\section*{Free-hole fraction in a self-trapping oxide: sign and size of its response}

A hole self-traps when it localises on one lattice site and the neighbouring atoms relax around it, lowering its energy. The traps are then sites of the perfect crystal. Take a layer of $\beta$-Ga$_2$O$_3$ at $T=900$~K, represented by a model oxide in which a hole is either free in the valence band or self-trapped. The density $p_{\mathrm{tot}}=p_{\mathrm{free}}+p_{\mathrm{st}}$ counts these two populations and excludes holes bound to dopants.

\textbf{Question.} In which direction, and by what factor, does the free fraction $f=p_{\mathrm{free}}/p_{\mathrm{tot}}$ move when we
\begin{enumerate}
\item heat the layer,
\item deepen the trap or add trapping sites,
\item make the valence band heavier,
\item apply hydrostatic pressure,
\item soften the vibrations around a trapped hole,
\item raise the total hole density?
\end{enumerate}
Each change starts from the same baseline. We first predict its effect by reasoning and then calculate it.

\subsection*{Premises and the free fraction}

Hole energies are measured from a free hole at rest at the valence-band maximum $E_v$, and they increase downward on the electron band diagram. The premises are as follows.
\begin{itemize}
\item Free holes occupy one isotropic parabolic band of mass $m$, with two spin states per wave vector.
\item There are $N_s$ equivalent, independent trapping sites per volume. Each is empty or holds one hole of either spin.
\item A trapped hole has energy $-E_t$. The net trapping energy $E_t=E_{\mathrm{rel}}-E_{\mathrm{loc}}>0$ is the energy gained by lattice relaxation minus the kinetic energy paid for localisation.
\item The vibrational spectrum is the same for a free and a trapped hole, so trapping changes no vibrational entropy.
\item Both populations are in equilibrium at one temperature and one Fermi level $E_F$, and the holes are dilute: $p_{\mathrm{st}}\ll N_s$.
\end{itemize}

Write $z=\exp[(E_v-E_F)/k_BT]$, with $k_B$ Boltzmann's constant. For $z\ll1$ the band obeys Boltzmann statistics, and summing over wave vectors and spin gives
\begin{equation}
p_{\mathrm{free}}=\frac{z}{\pi^2}\int_0^\infty k^2e^{-\hbar^2k^2/2mk_BT}\,dk=zN_v,
\qquad
N_v=2\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2}.
\label{eq:free}
\end{equation}
The effective density of states $N_v$ thus includes spin. An empty site has statistical weight 1, and each of its two occupied states has weight $ze^{E_t/k_BT}$. The trapped density is therefore
\begin{equation}
p_{\mathrm{st}}=N_s\,\frac{y}{1+y},\qquad y=2ze^{E_t/k_BT}.
\label{eq:site}
\end{equation}
Dilute holes mean $y\ll1$, which also secures $z\ll1$ because $z<y$. Then $p_{\mathrm{st}}=N_sy$, and $z$ cancels from the ratio $K=p_{\mathrm{st}}/p_{\mathrm{free}}$:
\begin{equation}
f=\frac{1}{1+K},\qquad K=\frac{2N_s}{N_v}\exp\!\left(\frac{E_t}{k_BT}\right).
\label{eq:f}
\end{equation}
The ratio $K$ is a product of a state count, $2N_s/N_v$, and an energy factor. The predictions for changes 1--4 come from asking what the change does to each of them.

\subsection*{Baseline and response rule}

We assume the model parameters $E_t=0.5$~eV, $m=5\,m_e$ with $m_e$ the electron mass, and $N_s=2.0 \times 10^{22}\ \mathrm{cm^{-3}}$. All results that follow belong to this model and are not measured properties of $\beta$-Ga$_2$O$_3$. The baseline has zero pressure and $p_{\mathrm{tot}}=1.0 \times 10^{17}\ \mathrm{cm^{-3}}$.

At $900$~K, $k_BT=77.6$~meV and $N_v=1.46 \times 10^{21}\ \mathrm{cm^{-3}}$. The state count is $27.4$ and the energy factor is $631$, so both favour trapping. Their product is $K=1.73 \times 10^{4}$, which gives
\begin{equation}
f=5.78 \times 10^{-5},\qquad p_{\mathrm{free}}=5.78 \times 10^{12}\ \mathrm{cm^{-3}}.
\end{equation}

Differentiating Eq.~\eqref{eq:f} gives the rule for small changes,
\begin{equation}
d\ln f=-(1-f)\,d\ln K .
\label{eq:small}
\end{equation}
For a finite change, with primes marking the new values,
\begin{equation}
\frac{f'}{f}=\frac{1+K}{1+K'}=\frac{1}{f+(1-f)K'/K}.
\label{eq:finite}
\end{equation}
So $f$ moves opposite to $K$. At the baseline $1-f=0.99994$, and a small percentage rise in $K$ gives nearly the same percentage fall in $f$. To estimate $f'/f$ we extrapolate $\ln f$ along its baseline slope from Eq.~\eqref{eq:small}. To calculate it we evaluate $K'$ and use Eq.~\eqref{eq:finite}.

\subsection*{1. Heating}

Raise the temperature by $50$~K, holding $E_t$, $m$ and $N_s$ fixed.

\textbf{Reasoning.} Heating shrinks the energy factor. It also opens more band states, since $N_v\propto T^{3/2}$, while the number of trapped states stays the same. Both effects lower $K$, so $f$ must rise. The slope is
\begin{equation}
\frac{d\ln f}{dT}=\frac{1-f}{T}\left(\frac32+\frac{E_t}{k_BT}\right).
\label{eq:temp}
\end{equation}
With $E_t/k_BT=6.45$ the energy term is the larger of the two. The slope is $0.883$\,\% per kelvin, and the estimate is $f'/f\approx1.55$.

\textbf{Calculation.} At $950$~K, Eq.~\eqref{eq:f} gives $K'=1.14 \times 10^{4}$ and $f'/f=1.52$. The estimate is too high because the slope in Eq.~\eqref{eq:temp} decreases as $T$ rises.

The same derivative gives the activation energy that an Arrhenius plot of $f$ would show:
\begin{equation}
E_{\mathrm{app}}=-\frac{d\ln f}{d(1/k_BT)}=(1-f)\left(E_t+\tfrac32k_BT\right)=0.616\ \mathrm{eV}.
\end{equation}
The bracket is the mean energy needed to release a hole: the trap depth plus the mean kinetic energy in the band. Reading this slope as $E_t$ would overstate the depth by $116$~meV.

\subsection*{2. A deeper trap, or more sites}

First raise $E_t$ by $50$~meV. Then, as a separate change, double $N_s$ at the original $E_t$.

\textbf{Reasoning.} A deeper trap enlarges the energy factor, and extra sites enlarge the state count. Either change raises $K$ and lowers $f$:
\begin{equation}
\frac{\partial\ln f}{\partial E_t}=-\frac{1-f}{k_BT},\qquad
\frac{\partial\ln f}{\partial\ln N_s}=-(1-f).
\end{equation}
The added depth is $0.645$ times $k_BT$, so we estimate $f'/f\approx0.525$. Doubling the sites should about halve $f$.

\textbf{Calculation.} The deeper trap gives $K'/K=1.91$ and $f'/f=0.525$. Doubling the sites gives $K'/K=2$ and $f'/f=1/(2-f)=0.500$.

A factor of two in $N_s$ is equivalent to a shift of $k_BT\ln2=53.8$~meV in $E_t$, which is $10.8$\,\% of the assumed depth. A tenfold change in $K$ takes $k_BT\ln10=179$~meV. For equal small relative errors in the two inputs, the error that $E_t$ causes in $f$ is $E_t/k_BT$ times the error that $N_s$ causes.

\subsection*{3. A heavier band}

Raise $m$ by $20$\,\%. The answer depends on what is held fixed, so we treat two cases.

\textbf{Reasoning.} At fixed $E_t$, a heavier band packs more states within $k_BT$ of its edge, since $N_v\propto m^{3/2}$. The state count falls and $f$ rises. Extrapolating in $\ln m$ gives $f'/f\approx1.31$.

In the second case, hold $E_{\mathrm{rel}}$ and the shape of the trapped wave function fixed. The kinetic energy of that wave function scales as $1/m$, so a heavier hole pays less for localisation and its trap becomes deeper:
\begin{equation}
E_t'=E_t+E_{\mathrm{loc}}\left(1-\frac{m}{m'}\right).
\label{eq:mass}
\end{equation}
The state count and the energy factor now pull in opposite directions:
\begin{equation}
\frac{d\ln f}{d\ln m}=(1-f)\left(\frac32-\frac{E_{\mathrm{loc}}}{k_BT}\right).
\end{equation}
The slope is negative when $E_{\mathrm{loc}}$ exceeds $\tfrac32k_BT=116$~meV. We assume $E_{\mathrm{loc}}=0.4$~eV, which lies above this threshold, and predict a fall to $f'/f\approx0.513$.

\textbf{Calculation.} At fixed $E_t$, $N_v$ grows by a factor $1.31$ and $f'/f=1.31$. At fixed $E_{\mathrm{rel}}$, Eq.~\eqref{eq:mass} also deepens the trap by $66.7$~meV, and $f'/f=0.557$. The same change of mass thus raises or lowers the free fraction according to which energy is held fixed.

The two cases leave the baseline in opposite directions when $f'/f$ is plotted against the change in mass at $900$~K and fixed $N_s$: the curve for fixed $E_t$ rises, and the curve for fixed $E_{\mathrm{rel}}$ with the assumed $E_{\mathrm{loc}}=0.4$~eV falls. Between them, the curve for the threshold value $E_{\mathrm{loc}}=\tfrac32k_BT=116$~meV is flat at the baseline. The slope estimate increasingly overstates the fall as the mass grows, because the extra depth in Eq.~\eqref{eq:mass} grows more slowly than $\ln(m'/m)$.

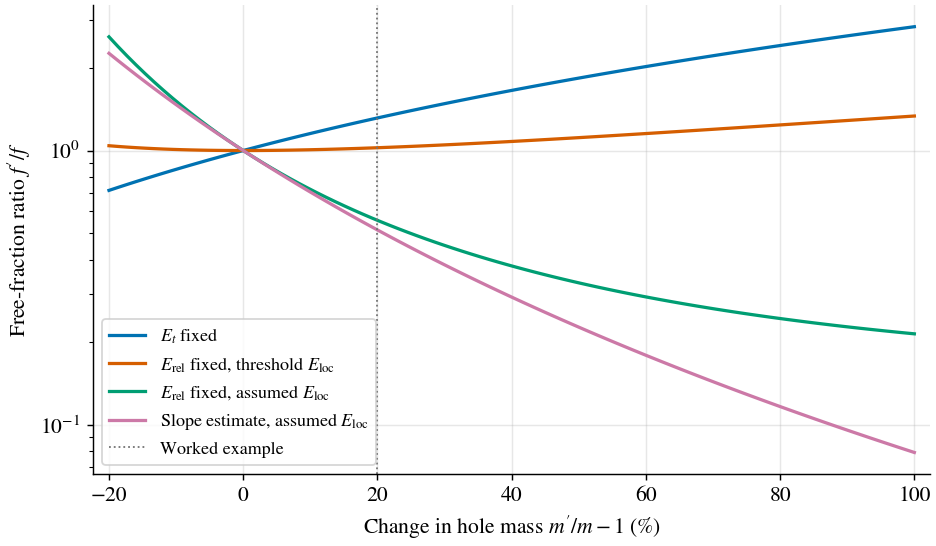

\subsection*{4. Hydrostatic pressure}

Apply $P=1$~GPa at fixed $T$ and $m$. For the bulk modulus we take $B=B_0+4P$, with the compiled room-temperature value $B_0=184$~GPa for $\beta$-Ga$_2$O$_3$, quoted for a pressure derivative of 4 (Lion 2021). We assume that it also applies at $900$~K.

Let $\Delta V$ be the volume of the crystal with one trapped hole minus its volume with one free hole at rest, taken to be independent of pressure. Trapping then costs the additional work $P\Delta V$, so $E_t$ is replaced by $E_t-P\Delta V$. We assume $|\Delta V|=2$~\AA$^3$ and examine both signs.

\textbf{Reasoning.} Compression puts more sites into each unit of volume, $d\ln N_s/dP=1/B$, which lowers $f$. Pressure also favours whichever state takes less room. If trapping expands the crystal, this second effect releases holes. At zero pressure the two effects combine to
\begin{equation}
\frac{d\ln f}{dP}=(1-f)\left(\frac{\Delta V}{k_BT}-\frac{1}{B_0}\right).
\end{equation}
They cancel at $\Delta V=k_BT/B_0=0.0675$~\AA$^3$. The assumed magnitude is $30$ times this value, so the sign of $\Delta V$ decides the sign of the response. We estimate $f'/f\approx1.17$ for expansion and $0.847$ for contraction.

\textbf{Calculation.} Integrating $d\ln N_s=dP/(B_0+4P)$ and including the shift of the trap depth gives
\begin{equation}
\frac{K'}{K}=\left(1+\frac{4P}{B_0}\right)^{1/4}\exp\!\left(-\frac{P\Delta V}{k_BT}\right).
\end{equation}
The site density rises by $0.539$\,\%, which for $\Delta V=0$ gives $f'/f=0.9946$. With $P|\Delta V|=12.5$~meV included, $f'/f=1.17$ for expansion and $0.847$ for contraction. The bulk modulus by itself therefore does not fix the sign of the pressure response.

\subsection*{5. Softer vibrations around the trapped hole}

Now lift the premise of an unchanged vibrational spectrum. Assume that $n=3$ harmonic modes of quantum $\hbar\omega=50$~meV drop in frequency by $10$\,\%, to $\omega'$, when the hole traps. The other modes stay the same, and $E_t$ remains the energy difference between the minima of the two lattice potentials.

\textbf{Reasoning.} A softer mode has more closely spaced levels, so more of them are thermally accessible. The trapped state gains statistical weight and $f$ must fall. A classical oscillator has the partition function $k_BT/\hbar\omega$, so in that limit $K$ is multiplied by
\begin{equation}
\left(\frac{\omega}{\omega'}\right)^n=e^{\Delta S/k_B},\qquad \Delta S=nk_B\ln\frac{\omega}{\omega'},
\end{equation}
where $\Delta S$ is the vibrational entropy gained on trapping. Here $\Delta S=0.316\,k_B$, and the estimate is $f'/f\approx0.729$.

\textbf{Calculation.} Summing over the levels $(j+\tfrac12)\hbar\omega$, $j=0,1,2,\dots$, gives the quantum partition function $1/[2\sinh(\hbar\omega/2k_BT)]$, zero-point energy included. Hence
\begin{equation}
\frac{K'}{K}=\left[\frac{\sinh(\hbar\omega/2k_BT)}{\sinh(\hbar\omega'/2k_BT)}\right]^n=1.39,
\end{equation}
and $f'/f=0.722$. At $900$~K this softening acts like a trap deeper by $25.3$~meV. A value of $E_t$ extracted from $f$ at this one temperature with Eq.~\eqref{eq:f} would contain that amount.

\subsection*{6. More holes}

Raise $p_{\mathrm{tot}}$ by a factor of $100$, to $1.0 \times 10^{19}\ \mathrm{cm^{-3}}$.

\textbf{Reasoning.} The Fermi level cancelled from Eq.~\eqref{eq:f}, so in the dilute limit both populations grow in proportion and $f$ stays put. A correction arises because an occupied site cannot take a second hole. This blocking raises $f$, by a relative amount of the order of the filling $c=p_{\mathrm{tot}}/N_s$. The filling goes from $5.0 \times 10^{-6}$ to $5.0 \times 10^{-4}$.

\textbf{Calculation.} Keep the sites independent and the band nondegenerate, but retain the denominator in Eq.~\eqref{eq:site}. Together with Eq.~\eqref{eq:free} it gives $p_{\mathrm{st}}/p_{\mathrm{free}}=K(1-p_{\mathrm{st}}/N_s)$. Call the free fraction with blocking $f_c$. Since $p_{\mathrm{st}}/N_s=c(1-f_c)$,
\begin{equation}
\frac{1-f_c}{f_c}=K\left[1-c(1-f_c)\right].
\end{equation}
The positive root of this quadratic equation is
\begin{equation}
f_c=\frac{2}{b+\sqrt{b^2+4Kc}},\qquad b=1+K(1-c).
\end{equation}
It reduces to Eq.~\eqref{eq:f} at $c=0$, where its slope is $d\ln f_c/dc=(1-f)^2$. Between the two densities $f_c$ rises by $0.050$\,\%. At the higher density $z=4.0 \times 10^{-7}$, so the band is still nondegenerate. Filling the traps is thus governed by $p_{\mathrm{tot}}/N_s$, and the added holes are trapped in nearly the same proportion as the first ones.

\subsection*{The responses side by side}

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $f$ & Estimated $f'/f$ & Calculated $f'/f$\\
\hline
$T$ up by $50$ K & rises & $1.555$ & $1.523$\\
$E_t$ up by $50$ meV & falls & $0.525$ & $0.525$\\
$N_s$ doubled & falls & $0.500$ & $0.500$\\
$m$ up by $20$\,\%, $E_t$ fixed & rises & $1.315$ & $1.315$\\
$m$ up by $20$\,\%, $E_{\mathrm{rel}}$ fixed & falls & $0.513$ & $0.557$\\
$1$ GPa, $\Delta V>0$ & rises & $1.168$ & $1.168$\\
$1$ GPa, $\Delta V<0$ & falls & $0.847$ & $0.847$\\
Modes softened by $10$\,\% & falls & $0.729$ & $0.722$\\
$p_{\mathrm{tot}}$ multiplied by $100$ & rises & $1.0005$ & $1.0005$\\
\hline
\end{tabular}
\end{center}

Two changes cancel when together they leave $K$ unchanged. The heating in the first row, to the temperature $T'$ and the ratio $K'$, is undone by deepening the trap by $k_BT'\ln(K/K')=34.4$~meV.

If trapped holes are taken to be immobile and free holes have a mobility $\mu_{\mathrm{free}}$, the low-field hole conductivity is
\begin{equation}
\sigma_p=q\,\mu_{\mathrm{free}}\,f\,p_{\mathrm{tot}},
\end{equation}
with $q$ the elementary charge. The drift mobility averaged over all holes is then $f\mu_{\mathrm{free}}$. For each change it is multiplied by the factor in the last column and by the factor by which $\mu_{\mathrm{free}}$ itself changes.